\section*{Reading a $\Delta_1$ valley backwards}

Take the spinless 15-state $\mathbf k\cdot\mathbf p$ basis of a diamond-structure crystal at $\Gamma$: two $\Gamma_1$, two $\Gamma_{2'}$, one $\Gamma_{15}$, two $\Gamma_{25'}$ and one $\Gamma_{12'}$ level. You will infer the upper $\Gamma_1$ level and its coupling to $\Gamma_{15}$ from the position and depth of a conduction valley.

\subsection*{Step 1: split the matrix}

For $\mathbf k$ on a symmetry line, the Hamiltonian commutes with the operations that leave $\mathbf k$ fixed. It therefore connects states of the same representation and row. The compatibility relations are
\begin{equation}
\begin{array}{lll}
\Gamma_1\to\Delta_1, & \Gamma_1\to\Lambda_1,\\
\Gamma_{2'}\to\Delta_{2'}, & \Gamma_{2'}\to\Lambda_1,\\
\Gamma_{15}\to\Delta_1+\Delta_5, & \Gamma_{15}\to\Lambda_1+\Lambda_3,\\
\Gamma_{25'}\to\Delta_{2'}+\Delta_5, & \Gamma_{25'}\to\Lambda_1+\Lambda_3,\\
\Gamma_{12'}\to\Delta_{1'}+\Delta_{2'}, & \Gamma_{12'}\to\Lambda_3.
\end{array}
\end{equation}

\textbf{Predict:} how large is each block?

Counting gives, with block sizes in brackets and a factor 2 for each twofold representation,
\begin{equation}
\begin{aligned}
\Delta:&\quad \Delta_1(3)+\Delta_{2'}(5)+2\Delta_5(3)+\Delta_{1'}(1),\\
\Lambda:&\quad \Lambda_1(7)+2\Lambda_3(4).
\end{aligned}
\end{equation}

\subsection*{Step 2: find the valley condition}

The $\Delta_1$ block contains $\Gamma_{1l}$, $\Gamma_{15}$ and $\Gamma_{1u}$, with $E_{1l}<E_{15}<E_{1u}$. Momentum is odd under inversion, so it couples the odd $\Gamma_{15}$ state to the two even $\Gamma_1$ states, but not these to each other. Choose phases that make the couplings $Tk$ and $Sk$ real, with $T,S>0$. Writing $E=\lambda+\hbar^2k^2/2m_0$, the determinant gives
\begin{equation}
\lambda-E_{15}=\frac{T^2k^2}{\lambda-E_{1l}}+\frac{S^2k^2}{\lambda-E_{1u}}.
\end{equation}
Define $q=\hbar^2k^2/2m_0$, $\mu=\lambda-E_{15}$, $A=E_{15}-E_{1l}$, $B=E_{1u}-E_{15}$, $E_T=2m_0T^2/\hbar^2$ and $E_S=2m_0S^2/\hbar^2$. Then
\begin{equation}
\mu=q\,h(\mu),\qquad h(\mu)=\frac{E_T}{\mu+A}+\frac{E_S}{\mu-B}.
\end{equation}

\textbf{Predict:} when does the band bend down from $\Gamma$?

To first order in $q$, $E-E_{15}=q(1+E_T/A-E_S/B)$, so the condition is
\begin{equation}
\frac{E_S}{B}>1+\frac{E_T}{A}.
\end{equation}
Between its poles $h$ decreases, so $\mu-qh(\mu)$ rises from $-\infty$ to $+\infty$ and has one zero. The middle root thus stays in $-A<\mu<B$, and $E=E_{15}+\mu+q$ rises without bound at large $k$. A band that first bends down therefore has an off-centre minimum.

\subsection*{Step 3: collect the data}

The valley position, made for this exercise, is $\xi=k_0a/2\pi=$ 0.85 $\pm$ 0.01. Compiled silicon gaps are 1.12 eV (fundamental, 300 K; Wing, 2021) and 3.35 eV (direct, temperature not stated; Tiago, 2004). Assign them to the valley and to $\Gamma_{15}$, and combine them as if they shared one temperature. The depth is $D=E_{15}-E_{\min}=$ 2.23 eV, with an error of 0.05 eV made for the exercise.

The model also needs assumed parameters: $a=$ 5.4 \AA, $A=$ 16 eV and $E_T=$ 0.6 eV.

\subsection*{Step 4: invert}

From here on, $q$ and $\mu$ are values at the minimum.

\textbf{Predict:} which two equations fix $B$ and $E_S$?

They are the energy, $\mu=-(q+D)$, and the zero slope, $d\mu/dq=-1$. Let
\begin{equation}
L=A-D-q,\quad u=\frac{E_T}{L},\quad w=B+D+q,\quad v=\frac{E_S}{w}.
\end{equation}
The secular equation gives $v-u=(q+D)/q$. Differentiating it gives $u/L+v/w=D/q^2$. Hence
\begin{equation}
v=1+\frac Dq+u,\qquad g=\frac{D}{q^2}-\frac uL,\qquad
B=\frac vg-D-q,\qquad E_S=\frac{v^2}{g}.
\end{equation}
With $q=$ 3.73 eV, the results are $B=$ 4.77 eV and $E_S=$ 17.78 eV. The upper level lies 8.12 eV above the valence top, and $S=$ 8.23 eV\,\AA.

The bending condition holds: 3.73 exceeds 1.04. A second differentiation gives
\begin{equation}
\frac{m_0}{m_l}=\frac{4q^2}{q+D}\left[\frac{D}{q^2}+q\left(\frac{u}{L^2}-\frac{v}{w^2}\right)\right].
\end{equation}
This is positive, so the stationary point is a minimum; the model predicts $m_l=$ 0.983 $m_0$.

The reduced wavevector $ka/2\pi$ is varied along $\Delta$ in the plot of the middle $\Delta_1$ band, with $a=$ 5.4 Å, $A=$ 16 eV, $E_T=$ 0.6 eV and the inferred $B=$ 4.77 eV and $E_S=$ 17.78 eV held fixed. The band bends down from $\Gamma$, reaches its minimum where the lines for the valley position and depth cross, and then turns up again.

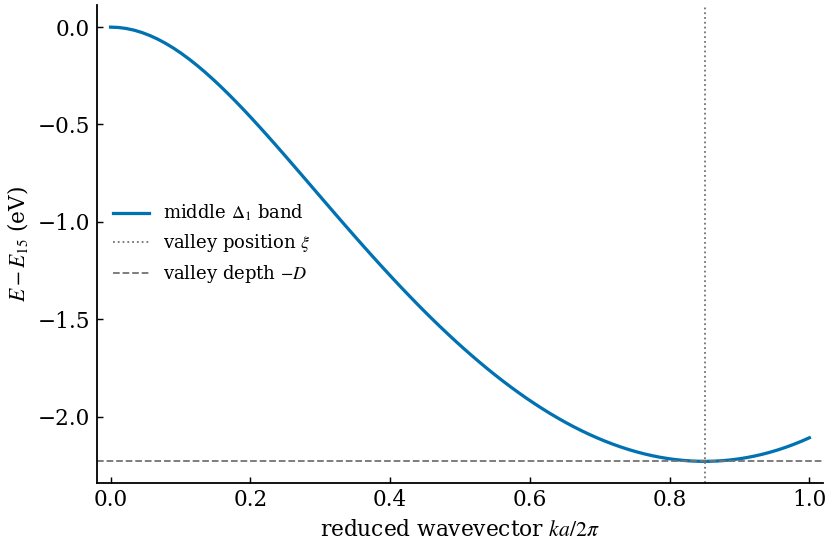

\subsection*{Step 5: carry the errors through}

\textbf{Predict:} which datum limits the answer, position or depth?

Set $P=D/q^3+u/L^2$, $N=1/q+u/L$ and $M=1/q^2-2u/L^2$. At fixed $A$ and $E_T$,
\begin{equation}
\begin{aligned}
\frac{\partial B}{\partial q}&=\frac{2wP}{g}-2, &
\frac{\partial B}{\partial D}&=\frac{N-wM}{g}-1,\\
\frac{\partial E_S}{\partial q}&=2w^2P-2v, &
\frac{\partial E_S}{\partial D}&=2wN-w^2M.
\end{aligned}
\end{equation}
Since $q\propto\xi^2$ at fixed $a$, $\sigma_q=2q\,\sigma_\xi/\xi$. For independent errors, to first order,
\begin{equation}
\sigma_Y^2=\left(\frac{\partial Y}{\partial q}\sigma_q\right)^2+\left(\frac{\partial Y}{\partial D}\sigma_D\right)^2,\qquad Y=B,E_S.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
 & from position (eV) & from depth (eV) & total (eV)\\
$B$ & 0.36 & 0.21 & 0.41\\
$E_S$ & 0.59 & 0.11 & 0.60
\end{tabular}
\end{center}

Position contributes more to both errors.

\textbf{Last prediction:} does the assumed lower-level coupling matter? Setting $E_T=0$ gives
\begin{equation}
B=\frac{q^2-D^2}{D},\qquad E_S=\frac{(q+D)^2}{D},
\end{equation}
or 4.00 eV and 15.91 eV. Both shifts exceed the data errors, so the inferred values are conditional on the assumed $E_T$.